\section*{Kohler bound on Matthiessen's rule in thin channels}

\subsection*{Statement}

Let carriers in a fin, wire or sheet be scattered by $n$ independent mechanisms, and let $\mu$ be the low-field mobility when all of them act. Let $\mu_i$ be the mobility when mechanism $i$ acts alone on the same carrier state. If the linearised collision operators are symmetric and positive definite on the space defined below, then
\begin{equation}
\frac{1}{\mu}\;\ge\;\sum_{i=1}^{n}\frac{1}{\mu_i}.
\label{eq:bound}
\end{equation}
Matthiessen's rule replaces the inequality by an equality and defines
\begin{equation}
\frac{1}{\mu_{\mathrm M}}=\sum_{i=1}^{n}\frac{1}{\mu_i},
\qquad\mbox{so that}\qquad \mu_{\mathrm M}\ge\mu .
\label{eq:matt}
\end{equation}
The rule therefore never underestimates the mobility under these premises. Equality holds if and only if the responses to the field under the separate mechanisms are proportional to each other as functions of the carrier state.

The bound also fixes the sign of the error in a subtraction. If $\mu$ and all separate mobilities except $\mu_j$ are known, then
\begin{equation}
\left(\frac1\mu-\sum_{i\ne j}\frac1{\mu_i}\right)^{-1}\le\mu_j ,
\label{eq:subtract}
\end{equation}
because the bracket is at least $1/\mu_j$, which is positive. The mobility obtained by subtraction is at most the separate mobility.

\subsection*{Premises and conventions}

The channel is uniform along the transport direction $x$. The label $k$ stands for wavevector, subband, valley and spin, and the states are taken on a finite mesh. The electron charge is $-e$ with $e>0$, the field along $x$ is $\mathcal E$, and the force is $F=-e\mathcal E$. Mobility is the positive ratio of drift speed to $|\mathcal E|$. There is no magnetic field, and the phonons stay in equilibrium at the temperature $T$.

Let $f^0_k$ be the Fermi function at energy $E_k$, and $W_{kk'}$ the transition rate from $k$ to $k'$. Detailed balance makes
\begin{equation}
P_{kk'}=f^0_k(1-f^0_{k'})W_{kk'}
\end{equation}
symmetric in $k$ and $k'$. To first order in the field, write
\begin{equation}
f_k=f^0_k+\left(-\frac{\partial f^0_k}{\partial E_k}\right)\phi_k
=f^0_k+\frac{f^0_k(1-f^0_k)}{k_{\mathrm B}T}\,\phi_k .
\end{equation}
The first-order part of the outgoing rate $f_k(1-f_{k'})W_{kk'}$ is $P_{kk'}[(1-f^0_k)\phi_k-f^0_{k'}\phi_{k'}]/k_{\mathrm B}T$. The incoming rate follows by exchanging $k$ and $k'$. Their difference, summed over $k'$, is the net loss
\begin{equation}
(C\phi)_k=\frac{1}{k_{\mathrm B}T}\sum_{k'}P_{kk'}(\phi_k-\phi_{k'}).
\label{eq:C}
\end{equation}
With $\langle\phi,\psi\rangle=\sum_k\phi_k\psi_k$, the symmetry of $P$ gives $\langle\phi,C\psi\rangle=\langle C\phi,\psi\rangle$ and
\begin{equation}
\langle\phi,C\phi\rangle=\frac{1}{2k_{\mathrm B}T}\sum_{k,k'}P_{kk'}(\phi_k-\phi_{k'})^2\ge0 .
\label{eq:form}
\end{equation}

Let $\bar k$ be the time-reversed partner of $k$. It has the same energy and the opposite velocity, and the rates are assumed to satisfy $P_{\bar k\bar k'}=P_{kk'}$. Then $C$ maps the space $H$ of odd functions, $\phi_{\bar k}=-\phi_k$, into itself. Suppose that each mechanism connects every state to its partner by a chain of transitions with $P>0$. If the form (\ref{eq:form}) vanishes, $\phi$ is constant along that chain, so $\phi_k=\phi_{\bar k}=-\phi_k=0$. Each operator is thus positive definite on $H$ and has an inverse there.

The steady Boltzmann equation balances the drift term $Fv_k\,\partial f^0_k/\partial E_k$ against $-(C\phi)_k$, where $v_k$ is the velocity along $x$. Hence
\begin{equation}
C\phi=FX,\qquad X_k=v_k\left(-\frac{\partial f^0_k}{\partial E_k}\right),
\end{equation}
and $X$ lies in $H$. The mean velocity is $\langle X,\phi\rangle/N$ with $N=\sum_kf^0_k$. For a positive definite operator $A$ on $H$ and $X\ne0$, define
\begin{equation}
\rho(A)=\frac{1}{\langle X,A^{-1}X\rangle}.
\end{equation}
The inverse mobilities are then
\begin{equation}
\frac1\mu=\frac Ne\,\rho(C),\qquad \frac1{\mu_i}=\frac Ne\,\rho(C_i).
\label{eq:mobility}
\end{equation}

Independence means that the transition rates add without interference terms. The same carrier state means the same energies, wavefunctions, occupations, temperature and screening in every $C_i$. Together they give
\begin{equation}
C=\sum_{i=1}^{n}C_i
\label{eq:add}
\end{equation}
with a common $X$ and a common $N$. The bound (\ref{eq:bound}) is therefore equivalent to $\rho(C)\ge\sum_i\rho(C_i)$.

\subsection*{First derivation: one trial function for all mechanisms}

Let $A$ be symmetric and positive definite on $H$. The expression $\langle\phi,A\psi\rangle$ is an inner product, and $\langle X,\phi\rangle=\langle A^{-1}X,A\phi\rangle$. The Cauchy--Schwarz inequality in this inner product reads
\begin{equation}
\langle X,\phi\rangle^2\le\langle X,A^{-1}X\rangle\,\langle\phi,A\phi\rangle .
\end{equation}
For every $\phi$ with $\langle X,\phi\rangle\ne0$ it follows that
\begin{equation}
\rho(A)\le\frac{\langle\phi,A\phi\rangle}{\langle X,\phi\rangle^2},
\label{eq:var}
\end{equation}
with equality if and only if $\phi$ is proportional to $A^{-1}X$. This is Kohler's variational principle for the inverse mobility.

Now choose $\phi=C^{-1}X$, the response with all mechanisms acting. It gives equality in (\ref{eq:var}) for $A=C$. With the additivity (\ref{eq:add}),
\begin{equation}
\rho(C)=\frac{\langle\phi,C\phi\rangle}{\langle X,\phi\rangle^2}
=\sum_{i=1}^{n}\frac{\langle\phi,C_i\phi\rangle}{\langle X,\phi\rangle^2}.
\end{equation}
The same $\phi$ is an admissible trial function for each $C_i$, since $\langle X,\phi\rangle=\langle X,C^{-1}X\rangle>0$. Applying (\ref{eq:var}) to each term yields
\begin{equation}
\rho(C)\ge\sum_{i=1}^{n}\rho(C_i).
\end{equation}
Multiplication by $N/e$ gives (\ref{eq:bound}).

Equality requires equality in every term, so every $C_i^{-1}X$ is proportional to $\phi$. Conversely, let $C_i^{-1}X=a_i\psi$ with a common $\psi$, whose sign is chosen so that $\langle X,\psi\rangle>0$. Then $a_i>0$ and $C_i\psi=X/a_i$. Summation gives $C\psi=X\sum_i1/a_i$, and therefore $\rho(C)=\sum_i1/(a_i\langle X,\psi\rangle)=\sum_i\rho(C_i)$. This proves the equality condition.

\subsection*{Second derivation: switching on a mechanism}

Take two symmetric positive definite operators $A$ and $B$ on $H$. Multiply the second by a strength $t\ge0$ while $X$ and $N$ stay fixed, and define
\begin{equation}
M=A+tB,\quad u=M^{-1}X,\quad G(t)=\langle X,u\rangle,\quad r(t)=\frac1{G(t)} .
\end{equation}
Thus $r(0)=\rho(A)$ and $r(1)=\rho(A+B)$. From $dM^{-1}/dt=-M^{-1}BM^{-1}$,
\begin{equation}
G'=-\langle u,Bu\rangle,\qquad G''=2\langle Bu,M^{-1}Bu\rangle .
\end{equation}
The first derivative of $r$ is
\begin{equation}
r'=-\frac{G'}{G^2}=\frac{\langle u,Bu\rangle}{\langle X,u\rangle^2},
\label{eq:r1}
\end{equation}
and the second is
\begin{equation}
r''=\frac{2G'^2-GG''}{G^3}
=\frac{2}{G^3}\left[\langle u,Bu\rangle^2-\langle X,M^{-1}X\rangle\langle Bu,M^{-1}Bu\rangle\right].
\label{eq:r2}
\end{equation}
Since $\langle u,Bu\rangle=\langle X,M^{-1}Bu\rangle$, the Cauchy--Schwarz inequality in the inner product formed with $M^{-1}$ makes the bracket non-positive. Hence $r''\le0$, and the slope $r'$ does not increase with $t$.

The slope at large strength follows from $tu=(B+A/t)^{-1}X\to B^{-1}X$. The ratio in (\ref{eq:r1}) is unchanged when $u$ is replaced by $tu$, so
\begin{equation}
\lim_{t\to\infty}r'(t)=\frac{\langle B^{-1}X,X\rangle}{\langle X,B^{-1}X\rangle^2}=\rho(B).
\end{equation}
A non-increasing slope with this limit satisfies $r'(t)\ge\rho(B)$ at every $t\ge0$. Integration from 0 to 1 gives
\begin{equation}
\rho(A+B)-\rho(A)-\rho(B)=\int_0^1\left[r'(t)-\rho(B)\right]dt\ge0 .
\label{eq:gap}
\end{equation}
For $n$ mechanisms, put $A=C_1+\cdots+C_{n-1}$ and $B=C_n$, and repeat the step on $A$. The result is $\rho(C)\ge\sum_i\rho(C_i)$, which is (\ref{eq:bound}) after multiplication by $N/e$. Equation (\ref{eq:gap}) also expresses the deviation from Matthiessen's rule as an integral over the strength of the added mechanism.

\subsection*{What each route assumes}

Both routes use the linearised Boltzmann equation, the additivity (\ref{eq:add}) with common $X$ and $N$, and symmetric positive definite operators on $H$. Neither uses a relaxation time, elastic scattering, a parabolic band, a single subband or commuting operators. The occupation may be degenerate, since the factors $1-f^0$ are contained in $P$.

The first route compares mechanisms at their actual strengths. It applies Cauchy--Schwarz in the inner product of each collision operator and treats all $n$ mechanisms in one step. It needs no derivative with respect to an operator.

The second route assumes in addition that $A+tB$ is defined for all $t\ge0$ at a fixed carrier state. This scaling is a mathematical operation on the rates, without a change of occupation or screening. The route uses differentiability in $t$, which holds because $M$ is an invertible matrix linear in $t$, and the invertibility of $B$ in the limit of large $t$. It applies Cauchy--Schwarz in the inner product of $M^{-1}$ and reaches more than two mechanisms by induction.

\subsection*{Two-component test}

The following dimensionless model has operators that do not commute:
\begin{equation}
A=\left(\begin{array}{cc}1&0\\0&4\end{array}\right),\quad
B=\left(\begin{array}{cc}2&-1\\-1&2\end{array}\right),\quad
X=\left(\begin{array}{c}1\\1\end{array}\right).
\end{equation}
The determinant of $A+tB$ is $4+10t+3t^2$, and the elements of its adjugate sum to $5+6t$. Therefore
\begin{equation}
r(t)=\frac{4+10t+3t^2}{5+6t},\qquad
r'(t)=\frac12+\frac{27}{2(5+6t)^2}.
\end{equation}
The separate values are $\rho(A)=$ 0.800 and $\rho(B)=$ 0.500, while $\rho(A+B)=$ 1.55. The difference $\rho(A+B)-\rho(A)-\rho(B)$ is 0.245, equal to the integral of $r'-1/2$ from 0 to 1. In the first route, the minimum of the quotient in (\ref{eq:var}) for $A+B$ lies at $\phi$ proportional to $(7,4)$ and has the value $\rho(A+B)$.

\subsection*{Silicon fin with Coulomb and phonon scattering near threshold}

The fin is modelled as a sheet with free motion along the channel and along the fin height. One subband is occupied, with an assumed isotropic mass $m$ of 0.3 electron masses. The carriers are non-degenerate, $f^0\propto e^{-E/k_{\mathrm B}T}$, at $T=$ 300~K. Uncorrelated, singly charged centres lie in the sheet at an assumed density $n_I$ of 10¹¹~cm$^{-2}$. Their potential is unscreened by the carriers and is evaluated in a uniform medium with the static dielectric constant of silicon, 11.7 (compiled value at 300~K, Ioffe Institute). Phonon scattering is elastic and isotropic, with an assumed energy-independent relaxation time $\tau_p$ of 0.2~ps.

For permittivity $\varepsilon$, the Fourier component of the Coulomb energy has magnitude $e^2/(2\varepsilon q)$. Elastic scattering through an angle $\theta$ has $q^2=2k^2(1-\cos\theta)$, where $k$ now denotes the magnitude of the wavevector. The golden rule, with the density of final states $m/(2\pi\hbar^2)$ per spin and valley, gives the momentum relaxation rate
\begin{equation}
\frac1{\tau_C}=\frac{2\pi}{\hbar}\,n_I\left(\frac{e^2}{2\varepsilon}\right)^2\frac{m}{2\pi\hbar^2}\,\frac1{2k^2}
=\frac{n_Ie^4}{16\varepsilon^2\hbar E}.
\end{equation}
With $z=E/k_{\mathrm B}T$ this is
\begin{equation}
\tau_C=\tau_1z,\qquad \tau_1=\frac{16\varepsilon^2\hbar k_{\mathrm B}T}{n_Ie^4}.
\end{equation}

On functions of the form $g(E)\cos\theta$, with $\theta$ measured from the channel direction, each $C_i$ multiplies by $(-\partial f^0/\partial E)/\tau_i$. The rates add to $1/\tau=1/\tau_p+1/\tau_C$. The angular average of $v_x^2$ is $E/m$ and the density of states is constant, so (\ref{eq:mobility}) becomes
\begin{equation}
\mu=\frac em\int_0^\infty z\,e^{-z}\,\tau(z)\,dz .
\end{equation}
The separate mobilities are $\mu_p=e\tau_p/m$ and $\mu_C=2e\tau_1/m$. With $s=\tau_p/\tau_1$, the combined mobility is
\begin{equation}
\mu=\mu_pJ(s),\qquad J(s)=\int_0^\infty\frac{z^2e^{-z}}{z+s}\,dz=1-s+s^2e^sE_1(s),
\end{equation}
where $E_1(s)=\int_s^\infty e^{-y}y^{-1}dy$. The closed form follows from $z^2/(z+s)=z-s+s^2/(z+s)$.

The bound can be confirmed here by Jensen's inequality. The weight $ze^{-z}$ is normalised and gives $z$ the mean 2 and $1/z$ the mean 1. The function $z/(z+s)$ is strictly concave in $z$ and strictly convex in $1/z$. Hence, for $s>0$,
\begin{equation}
\frac1{1+s}<J(s)<\frac1{1+s/2}.
\label{eq:jensen}
\end{equation}
Since $1/\mu_C=s/(2\mu_p)$, this is equivalent to
\begin{equation}
\frac1{\mu_p}+\frac1{\mu_C}<\frac1\mu<\frac1{\mu_p}+\frac2{\mu_C}.
\label{eq:two}
\end{equation}
The left inequality is the Kohler bound. It is strict because $\tau_C$ and $\tau_p$ depend differently on energy.

For the stated parameters, $\tau_1$ is 0.114~ps and $s$ is 1.76. The model gives the following mobilities.

\begin{center}
\begin{tabular}{lc}
\hline
Quantity & Value in cm$^2$\,V$^{-1}$\,s$^{-1}$\\
\hline
Phonons alone, $\mu_p$ & 1170\\
Coulomb centres alone, $\mu_C$ & 1330\\
Both, from the Boltzmann equation, $\mu$ & 555\\
Both, from Matthiessen's rule, $\mu_{\mathrm M}$ & 624\\
Coulomb mobility by subtraction & 1060\\
\hline
\end{tabular}
\end{center}

Matthiessen's rule overestimates the model mobility by 12.4\%. The subtraction $(1/\mu-1/\mu_p)^{-1}$ gives a Coulomb mobility 20.9\% below $\mu_C$, in the direction required by (\ref{eq:subtract}).

\subsection*{Why the carrier state must be the same}

Keep $n_I$, $m$ and $\varepsilon$ fixed, but evaluate the Coulomb mobility at temperature $T/2$. Since $\tau_1\propto T$, this mobility is $\mu_C/2$. Combining it with the phonon mobility at $T$ gives
\begin{equation}
\frac1{\mu_{\mathrm{mix}}}=\frac1{\mu_p}+\frac2{\mu_C}>\frac1\mu ,
\end{equation}
by the right inequality in (\ref{eq:two}). The mixed sum therefore underestimates the mobility at $T$: it yields 425~cm$^2$\,V$^{-1}$\,s$^{-1}$ for the parameters above. The theorem is not contradicted, because the two terms belong to different occupations $f^0$ and hence to different $X$. A sum of inverse mobilities is a lower bound on $1/\mu$ under the premises of the theorem when every term is evaluated at the carrier state of $\mu$.

The ratio of the estimated mobility to $\mu$ is plotted against $n_I$ for Matthiessen's rule and for the mixed sum, with $T=$ 300~K, $m$ equal to 0.3 electron masses, $\tau_p=$ 0.2~ps and a dielectric constant of 11.7 held fixed. Matthiessen's rule stays above the Boltzmann result, with its largest relative error close to the density used in the table, and approaches it at both low and high $n_I$. The mixed sum stays below the Boltzmann result and falls towards half of it as Coulomb scattering becomes dominant.

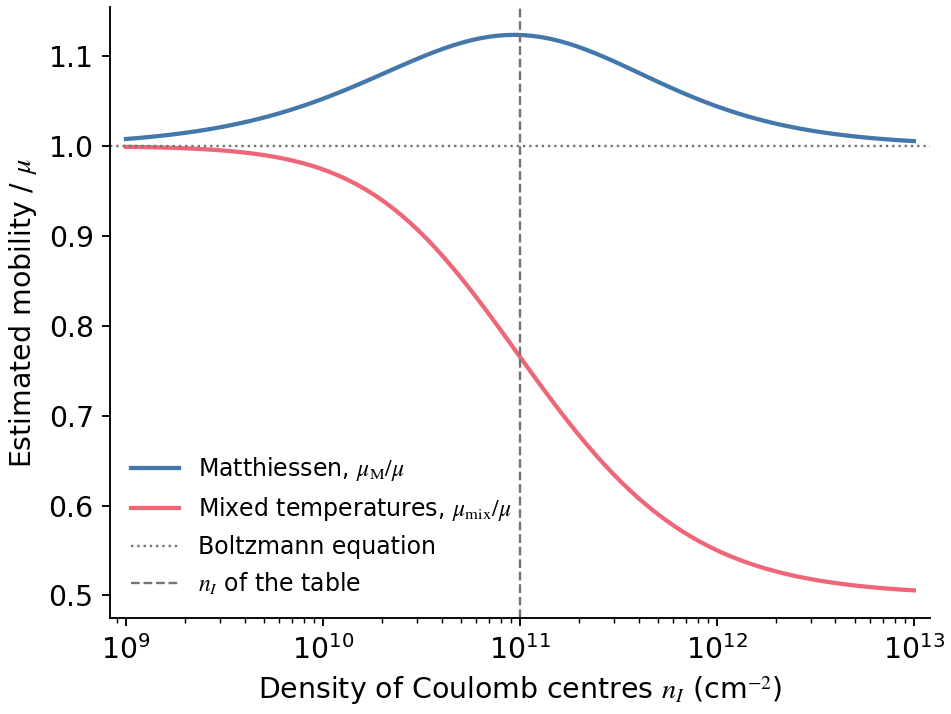

